\section*{Lateral and angular widths in power-law multiple scattering}

An ion that crosses a thin layer is deflected by the atoms it passes. It leaves the layer at an angle to its original direction and at some distance from its original line of flight. Both quantities are built from the same collisions, so their distributions are related. This page shows that for small angles, constant ion energy and a power-law cross section with exponent $0<m<1$, the two distributions have the same shape, and that behind a layer of thickness $x$ their half-widths obey
\begin{equation}
r_{1/2}=x\,\phi_{1/2}\,(1+2m)^{-1/(2m)} .
\label{eq:claim}
\end{equation}
The plan is to write the exit angle and the displacement as weighted sums over collisions, to find the Fourier transform of the distribution of any such sum, and to show that the weight changes the scale of the distribution while leaving its shape alone.

\subsection*{Premises and notation}

The layer occupies $0\le z\le x$ and contains atoms of mass $M_2$ with number density $N$. An ion of mass $M_1$, speed $v$ and energy $E=M_1v^2/2$ enters at the origin, moving along the $z$ axis. Its transverse position at depth $z$ is the two-component vector $\mathbf r(z)$. Its direction is the two-component vector $\boldsymbol\phi(z)$, whose length is the angle to the $z$ axis and whose orientation is the azimuth of the motion. Written without an argument, $\mathbf r$ and $\boldsymbol\phi$ are the values at the exit plane $z=x$. The deflection in a single collision is called $\boldsymbol\psi$, with length $\psi$. All angles are laboratory angles, measured in radians.

The derivation rests on four premises, which also state its range of validity.

\begin{enumerate}
\item \textbf{Random target.} Collisions are independent, instantaneous binary events that form a Poisson process. On a path element $dz$, the mean number of collisions with a deflection between $\psi$ and $\psi+d\psi$ is $N\,dz\,d\sigma(\psi)$. The azimuth of each deflection is uniformly distributed and independent of everything else.

\item \textbf{Small angles.} Sines and tangents are replaced by their arguments and cosines by one. The path length then equals the depth, the ion moves between collisions according to $d\mathbf r/dz=\boldsymbol\phi(z)$, and a collision adds the vector $\boldsymbol\psi$ to $\boldsymbol\phi(z)$. These linear rules define the model, and the angle vectors are allowed to range over the whole plane.

\item \textbf{Constant energy.} Energy loss in the layer is neglected, so $d\sigma$ is the same at every depth and for every ion.

\item \textbf{Power-law scattering.} For $0<\psi<\infty$ the cross section is
\begin{equation}
d\sigma(\psi)=2\pi m\,b_0^2\,\psi^{-1-2m}\,d\psi ,\qquad 0<m<1 ,
\label{eq:cross}
\end{equation}
where $b_0$ is a length that depends on the collision partners and on $E$.
\end{enumerate}

We write $f(\phi)\,d^2\phi$ for the probability that the exit direction lies in the element $d^2\phi$, and $g(r)\,d^2r$ for the probability that the exit point lies in the element $d^2r$. Both are densities per unit area of their planes, and by premise 1 neither depends on azimuth. The half-width $\phi_{1/2}$ is the smallest angle at which $f$ has fallen to $f(0)/2$. The half-width $r_{1/2}$ is defined from $g$ in the same way. Both are therefore half-widths at half maximum, measured from the axis.

\subsection*{Step 1: the cross section of an inverse-power potential}

To give $m$ and $b_0$ a physical meaning, we derive Eq.~\eqref{eq:cross} from the repulsive potential $V(R)=A/R^{s}$, where $R$ is the distance between ion and atom, $A>0$ and $s>1$. We work to first order in the potential, which is the impulse approximation: the force is evaluated with the ion on a straight line at impact parameter $b$ and the atom at rest.

Let $\ell$ be the distance along that line from the point of closest approach, so that $R^2=b^2+\ell^2$. The transverse force is $-\partial V/\partial b=sAb\,(b^2+\ell^2)^{-(s+2)/2}$. Its time integral, with $dt=d\ell/v$, is the transverse momentum given to the ion. Dividing by the forward momentum $M_1v$ and using $M_1v^2=2E$ gives the deflection
\begin{equation}
\psi=\frac{1}{2E}\int_{-\infty}^{\infty}\frac{sAb\,d\ell}{(b^2+\ell^2)^{(s+2)/2}}
=\frac{sA}{2E\,b^{s}}\int_{-\infty}^{\infty}\frac{du}{(1+u^2)^{(s+2)/2}} ,
\end{equation}
where $u=\ell/b$. The last integral is Euler's beta integral and equals $\sqrt\pi\,\Gamma\!\left(\frac{s+1}{2}\right)/\Gamma\!\left(\frac s2+1\right)$. With $\Gamma\!\left(\frac s2+1\right)=\frac s2\,\Gamma\!\left(\frac s2\right)$ we obtain
\begin{equation}
\psi=\left(\frac{b_0}{b}\right)^{s},\qquad
b_0^{\,s}=\gamma_s\,\frac{A}{E},\qquad
\gamma_s=\sqrt\pi\;\frac{\Gamma\!\left(\frac{s+1}{2}\right)}{\Gamma\!\left(\frac s2\right)} .
\label{eq:impulse}
\end{equation}

The deflection falls monotonically with $b$. The collisions that deflect by more than $\psi$ are therefore those inside the disc of radius $b=b_0\psi^{-1/s}$. Setting $m=1/s$, the area of this disc is
\begin{equation}
\sigma_{>}(\psi)=\pi b_0^2\,\psi^{-2m} .
\label{eq:disc}
\end{equation}
The differential cross section is $-(d\sigma_>/d\psi)\,d\psi$, which is Eq.~\eqref{eq:cross}. The condition $s>1$ corresponds to $0<m<1$, and the inverse-square potential corresponds to $m=1/2$.

\subsection*{Step 2: angle and displacement as sums over collisions}

Suppose that the ion collides at depths $z_i$ and receives the deflections $\boldsymbol\psi_i$. By premise 2, its direction at depth $z$ is the sum of the deflections received so far. At the exit plane,
\begin{equation}
\boldsymbol\phi=\sum_i\boldsymbol\psi_i .
\end{equation}
The displacement is the integral of $\boldsymbol\phi(z)$ over depth. The deflection $\boldsymbol\psi_i$ contributes to the integrand from $z_i$ to $x$, so
\begin{equation}
\mathbf r=\int_0^x\boldsymbol\phi(z)\,dz=\sum_i(x-z_i)\,\boldsymbol\psi_i .
\end{equation}
Each collision thus enters the displacement with a lever arm $x-z_i$, the thickness that the ion still has to cross.

Both quantities are special cases of the weighted sum
\begin{equation}
\mathbf S=\sum_i w(z_i)\,\boldsymbol\psi_i ,
\label{eq:sum}
\end{equation}
with $w(z)=1$ for the angle and $w(z)=x-z$ for the displacement. We treat a general continuous real weight $w$ that does not vanish identically, and so obtain both distributions from one calculation.

\subsection*{Step 3: the characteristic function of a weighted sum}

The characteristic function of $\mathbf S$ is the average $\langle e^{i\mathbf k\cdot\mathbf S}\rangle$ over all collision histories, that is, the two-dimensional Fourier transform of its probability density. The vector $\mathbf k$ has the inverse dimension of $\mathbf S$. This function suits the problem because the exponential turns the sum \eqref{eq:sum} into a product, and the average of a product of independent factors is the product of their averages.

According to Eq.~\eqref{eq:disc} the total cross section is infinite, because $\sigma_>$ diverges as $\psi\to0$. We therefore discard for the moment all deflections below a cutoff $\epsilon$. The number $n$ of remaining collisions has a Poisson distribution with the finite mean
\begin{equation}
\nu=Nx\,\sigma_>(\epsilon) .
\end{equation}
For a Poisson process with a given $n$, the $n$ collisions are independent and identically distributed. Each has a depth that is uniform between $0$ and $x$, a magnitude distributed as $d\sigma(\psi)/\sigma_>(\epsilon)$, and a uniform azimuth.

Consider one such collision, and let $\beta$ be the angle between $\mathbf k$ and $\boldsymbol\psi$. The average over $\beta$ is Bessel's integral for the function $J_0$:
\begin{equation}
\frac{1}{2\pi}\int_0^{2\pi}e^{ikw\psi\cos\beta}\,d\beta=J_0\bigl(k|w|\psi\bigr) .
\label{eq:bessel}
\end{equation}
The absolute value may be written because $J_0$ is even. Averaging also over depth and magnitude gives the factor contributed by one collision,
\begin{equation}
\chi=\frac{1}{x\,\sigma_>(\epsilon)}\int_0^x dz\int_{\psi>\epsilon}d\sigma(\psi)\,J_0\bigl(k|w(z)|\psi\bigr) .
\end{equation}
A history with $n$ collisions contributes $\chi^n$. Weighting by the Poisson probabilities and summing the exponential series, we find
\begin{equation}
\langle e^{i\mathbf k\cdot\mathbf S}\rangle=\sum_{n=0}^{\infty}e^{-\nu}\frac{\nu^n}{n!}\,\chi^n=e^{-\nu(1-\chi)} .
\end{equation}
Since $\nu$ is itself the integral of $N\,dz\,d\sigma$ over the same range as in $\chi$, the exponent can be written as one integral:
\begin{equation}
\nu(1-\chi)=N\int_0^x dz\int_{\psi>\epsilon}d\sigma(\psi)\,\Bigl[1-J_0\bigl(k|w(z)|\psi\bigr)\Bigr] .
\end{equation}

The cutoff can now be removed. Equation~\eqref{eq:bessel} and the inequality $1-\cos y\le y^2/2$ give $0\le1-J_0(u)\le u^2/4$. At small $\psi$ the integrand is therefore bounded by a multiple of $\psi^{1-2m}$, which is integrable at zero because $m<1$. At large $\psi$ the bound $1-J_0\le2$ leaves a multiple of $\psi^{-1-2m}$, which is integrable at infinity because $m>0$. These two conditions are the reason for the range of $m$ in premise 4. In the limit $\epsilon\to0$,
\begin{equation}
\langle e^{i\mathbf k\cdot\mathbf S}\rangle=\exp\left[-N\int_0^x\sigma_{\mathrm t}\bigl(k|w(z)|\bigr)\,dz\right],
\label{eq:char}
\end{equation}
where we have defined the transport function
\begin{equation}
\sigma_{\mathrm t}(k)=\int_0^\infty\bigl[1-J_0(k\psi)\bigr]\,d\sigma(\psi) .
\label{eq:transport}
\end{equation}

\subsection*{Step 4: the transport function of the power law}

Insert Eq.~\eqref{eq:cross} into Eq.~\eqref{eq:transport} and substitute $u=k\psi$. The limits $0$ and $\infty$ are unchanged by the substitution, so the whole dependence on $k$ comes out of the integral as a power:
\begin{equation}
\sigma_{\mathrm t}(k)=\pi b_0^2\,c_m\,k^{2m},\qquad
c_m=2m\int_0^\infty\frac{1-J_0(u)}{u^{1+2m}}\,du .
\label{eq:power}
\end{equation}
To evaluate $c_m$, integrate by parts with $J_0'=-J_1$. The boundary term $-u^{-2m}[1-J_0(u)]$ vanishes at both ends by the bounds of Step 3. What remains is a case of Weber's integral,
\begin{equation}
\int_0^\infty u^{\mu}J_1(u)\,du=2^{\mu}\,\frac{\Gamma(1+\mu/2)}{\Gamma(1-\mu/2)},\qquad -2<\mu<\tfrac12 .
\end{equation}
Our exponent $\mu=-2m$ lies in this range, and so
\begin{equation}
c_m=\int_0^\infty u^{-2m}J_1(u)\,du=4^{-m}\,\frac{\Gamma(1-m)}{\Gamma(1+m)} .
\label{eq:cm}
\end{equation}

Because $\sigma_{\mathrm t}$ is a pure power, it factorises: $\sigma_{\mathrm t}(k|w|)=|w|^{2m}\sigma_{\mathrm t}(k)$. This is the central step, since it separates the dependence on $k$ from the depth integral in Eq.~\eqref{eq:char}. The result is
\begin{equation}
\langle e^{i\mathbf k\cdot\mathbf S}\rangle=\exp\bigl[-(S_ck)^{2m}\bigr],\qquad
S_c^{\,2m}=\pi b_0^2\,c_mN\int_0^x|w(z)|^{2m}\,dz .
\label{eq:stable}
\end{equation}
This function is continuous at $k=0$. By L\'evy's continuity theorem, the distributions with cutoff therefore converge to a normalised probability distribution, whose characteristic function is Eq.~\eqref{eq:stable}. The weight $w$ enters that distribution through the single scale $S_c$.

\subsection*{Step 5: the angular and lateral scales}

For the angle, $w=1$ and the depth integral equals $x$. Calling the scale $\phi_c$, we have
\begin{equation}
\phi_c^{\,2m}=\pi b_0^2\,c_m\,Nx .
\label{eq:phic}
\end{equation}
For the displacement, $w=x-z$ and the depth integral is
\begin{equation}
\int_0^x(x-z)^{2m}\,dz=\frac{x^{1+2m}}{1+2m} .
\end{equation}
The lateral scale $r_c$ therefore satisfies
\begin{equation}
r_c^{\,2m}=\pi b_0^2\,c_m\,N\,\frac{x^{1+2m}}{1+2m}=\frac{(x\phi_c)^{2m}}{1+2m} .
\end{equation}
Raising both sides to the power $1/(2m)$ gives
\begin{equation}
r_c=K(m)\,x\,\phi_c,\qquad K(m)=(1+2m)^{-1/(2m)} .
\label{eq:rc}
\end{equation}
The density $N$, the length $b_0$ and the constant $c_m$ have dropped out of the ratio of the two scales.

\subsection*{Step 6: common shape and ratio of half-widths}

The function \eqref{eq:stable} is integrable over the $\mathbf k$ plane, so the Fourier inversion theorem gives a continuous density $p(S)$. The azimuthal part of the inversion is again Eq.~\eqref{eq:bessel}:
\begin{equation}
p(S)=\int\frac{d^2k}{(2\pi)^2}\,e^{-i\mathbf k\cdot\mathbf S}\,e^{-(S_ck)^{2m}}
=\frac{1}{2\pi}\int_0^\infty k\,J_0(kS)\,e^{-(S_ck)^{2m}}\,dk .
\end{equation}
With $t=S_ck$ this becomes $p(S)=S_c^{-2}\,h_m(S/S_c)$, where the shape function
\begin{equation}
h_m(u)=\frac{1}{2\pi}\int_0^\infty t\,J_0(ut)\,e^{-t^{2m}}\,dt
\label{eq:shape}
\end{equation}
has $m$ as its single parameter. Applying this to our two weights gives
\begin{equation}
f(\phi)=\frac{1}{\phi_c^2}\,h_m\!\left(\frac{\phi}{\phi_c}\right),\qquad
g(r)=\frac{1}{r_c^2}\,h_m\!\left(\frac{r}{r_c}\right).
\label{eq:densities}
\end{equation}
The angular and the lateral distribution thus have the same shape.

It remains to check that the half-widths exist. Since $|J_0|\le1=J_0(0)$, the shape function has its maximum at $u=0$. The substitution $y=t^{2m}$ turns the integral there into Euler's gamma integral and gives $h_m(0)=\Gamma(1+1/m)/(4\pi)$, which is finite and positive. By the Riemann--Lebesgue lemma, $h_m(u)\to0$ as $u\to\infty$. Being continuous, $h_m$ takes the value $h_m(0)/2$ at some smallest positive argument, which we call $u_m$. Equation~\eqref{eq:densities} then gives
\begin{equation}
\phi_{1/2}=u_m\,\phi_c,\qquad r_{1/2}=u_m\,r_c .
\label{eq:widths}
\end{equation}
The number $u_m$ cancels in the ratio, and Eq.~\eqref{eq:rc} yields
\begin{equation}
\frac{r_{1/2}}{x\,\phi_{1/2}}=K(m)=(1+2m)^{-1/(2m)} ,
\label{eq:result}
\end{equation}
which is Eq.~\eqref{eq:claim}.

\subsection*{Consequences}

\paragraph{Other measures of width.}
Equations~\eqref{eq:rc} and \eqref{eq:densities} say that the random vector $\mathbf r$ has the same probability distribution as $Kx\boldsymbol\phi$. The factor $K$ therefore applies to any finite measure of width that is proportional to the scale, such as the median radius or the half-width of the distribution projected on one Cartesian axis.

The root-mean-square width is not such a measure, because it is infinite. If $\langle S^2\rangle$ were finite, the bound $1-J_0(u)\le u^2/4$ would give $1-\langle e^{i\mathbf k\cdot\mathbf S}\rangle\le k^2\langle S^2\rangle/4$. By Eq.~\eqref{eq:stable}, however, the left side behaves as $(S_ck)^{2m}$ at small $k$, and for $m<1$ this exceeds any multiple of $k^2$ as $k\to0$.

\paragraph{Dependence on thickness and energy.}
For the potential of Step 1, Eq.~\eqref{eq:impulse} gives $b_0^2=(\gamma_sA/E)^{2m}$. Equations~\eqref{eq:phic} and \eqref{eq:widths} then give
\begin{equation}
\phi_{1/2}=u_m\,\frac{\gamma_sA}{E}\,\bigl(\pi c_mNx\bigr)^{1/(2m)} .
\end{equation}
The angular width grows as $x^{1/(2m)}$ and the lateral width as $x^{1+1/(2m)}$. Both are inversely proportional to $E$, so their ratio is independent of energy.

\paragraph{Range of the factor.}
Differentiating $\ln K=-\ln(1+2m)/(2m)$ gives
\begin{equation}
\frac{d\ln K}{dm}=\frac{1}{2m^2}\left[\ln(1+2m)-\frac{2m}{1+2m}\right].
\end{equation}
The bracket is positive, because $\ln(1+2m)$ is the integral of $1/(1+y)$ from $0$ to $2m$, and this integrand exceeds $1/(1+2m)$ inside the interval. Hence $K$ increases with $m$. As $m\to0$, $\ln K\to-1$, and as $m\to1$, $K\to1/\sqrt3$. For every allowed exponent,
\begin{equation}
\frac1e<K(m)<\frac{1}{\sqrt3} ,
\label{eq:bounds}
\end{equation}
that is, $K$ lies between 0.368 and 0.577. In between, $K(1/3)=0.465$, $K(1/2)=1/2$ and $K(3/4)=0.543$.

The plot below shows $K(m)$ over the allowed range $0<m<1$, with the two bounds of Eq.~\eqref{eq:bounds} and the exponent $m=1/2$ of the inverse-square potential marked. The curve rises most steeply at small $m$ and flattens towards $m=1$. It changes by a factor of only 1.57 over the whole range, so the ratio $r_{1/2}/(x\,\phi_{1/2})$ depends only weakly on the exponent of the potential.

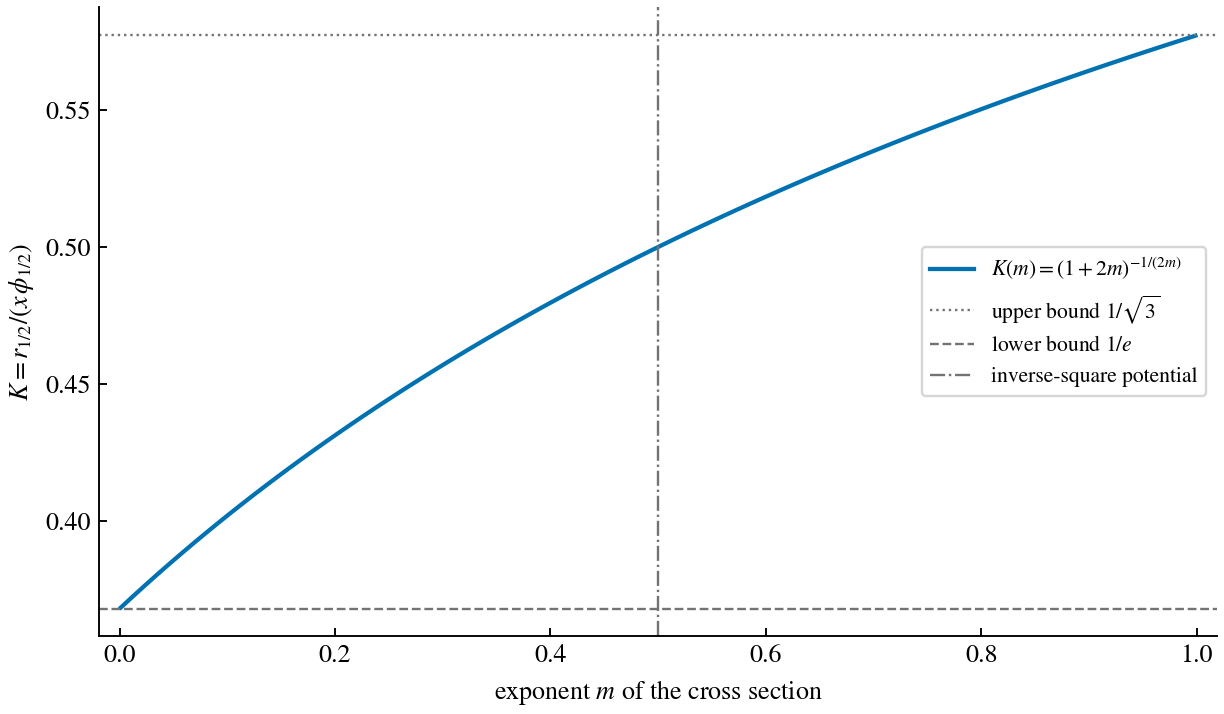

\subsection*{The case $m=1/2$ in closed form}

For the inverse-square potential, $s=2$ and $m=1/2$. Equations~\eqref{eq:impulse} and \eqref{eq:cm} give $\gamma_2=\pi/2$ and $c_{1/2}=1$, and Eq.~\eqref{eq:rc} gives $K=1/2$. The scales are
\begin{equation}
b_0^2=\frac{\pi A}{2E},\qquad
\phi_c=\pi b_0^2Nx=\frac{\pi^2ANx}{2E},\qquad
r_c=\frac{x\phi_c}{2} .
\label{eq:halfscales}
\end{equation}
By Eq.~\eqref{eq:disc}, the mean number of collisions in the layer that deflect by more than $\psi$ is $\phi_c/\psi$. At this exponent, $\phi_c$ is thus the deflection that is exceeded once per ion on average.

The shape function follows from the Laplace transform $\int_0^\infty e^{-\lambda t}J_0(ut)\,dt=(\lambda^2+u^2)^{-1/2}$, valid for $\lambda>0$. Applying $-\partial/\partial\lambda$ and setting $\lambda=1$ produces the integral in Eq.~\eqref{eq:shape}:
\begin{equation}
h_{1/2}(u)=\frac{1}{2\pi\,(1+u^2)^{3/2}} .
\end{equation}
This falls to half its central value where $(1+u^2)^{3/2}=2$. Therefore
\begin{equation}
\phi_{1/2}=\sqrt{2^{2/3}-1}\;\phi_c,\qquad r_{1/2}=\tfrac12\,x\,\phi_{1/2} ,
\label{eq:halfwidths}
\end{equation}
where the square root has the value 0.766.

The relation between the widths concerns distributions and does not fix the displacement of an individual ion from its exit angle. The difference $\mathbf r-x\boldsymbol\phi/2$ is itself a sum of the form \eqref{eq:sum}, with $w(z)=x/2-z$. Since $\int_0^x|x/2-z|\,dz=x^2/4$, Eq.~\eqref{eq:stable} assigns it the scale $x\phi_c/4$. This difference is therefore spread with the same shape $h_{1/2}$ and with the half-width $r_{1/2}/2$.

\subsection*{Illustration: 50 keV phosphorus crossing 4 nm of silicon}

Take P ions with $E=50$~keV and $M_1=30.97$~amu, incident normally on a Si layer with $x=4$~nm and $M_2=28.09$~amu. We model the layer as a random target with an assumed density $N=50$~nm$^{-3}$, and the P--Si interaction as an inverse-square potential with an assumed strength $A=2$~eV\,nm$^2$. The numbers below belong to this model, which has $m=1/2$ and contains no electronic energy loss.

Equation~\eqref{eq:halfscales} gives $b_0=0.0793$~\AA, the angular scale $\phi_c=0.0395$~rad and the lateral scale $r_c=0.0790$~nm.

These scales let us quantify the deflections and the recoil losses that premises 2 and 3 refer to. Choose a reference deflection $\psi_1=0.3$~rad. The Poisson probability that an ion has no collision beyond $\psi_1$ is $\exp(-\phi_c/\psi_1)$, or 87.7\,\%. In the impulse approximation a collision gives the atom the momentum $M_1v\psi$, and hence the energy $(M_1/M_2)E\psi^2$. The collisions below $\psi_1$ are independent of those above it, and $Nx\,d\sigma=\phi_c\,\psi^{-2}d\psi$. For the ions with no collision beyond $\psi_1$, the mean fraction of the energy lost to recoils is therefore
\begin{equation}
\frac{\Delta E}{E}=\frac{M_1}{M_2}\int_0^{\psi_1}\psi^2\,\frac{\phi_c}{\psi^2}\,d\psi=\frac{M_1}{M_2}\,\phi_c\,\psi_1 ,
\end{equation}
which amounts to 1.3\,\%.

Finally, Eq.~\eqref{eq:halfwidths} gives the angular half-width $\phi_{1/2}=0.0303$~rad, or 1.73 degrees. A straight line inclined at this angle over the whole thickness would end a distance $x\phi_{1/2}=0.121$~nm from the axis. The deflections are distributed through the layer, and the lateral half-width is half of that distance:
\begin{equation}
r_{1/2}=\tfrac12\,x\,\phi_{1/2}=0.0605\ \mathrm{nm} .
\end{equation}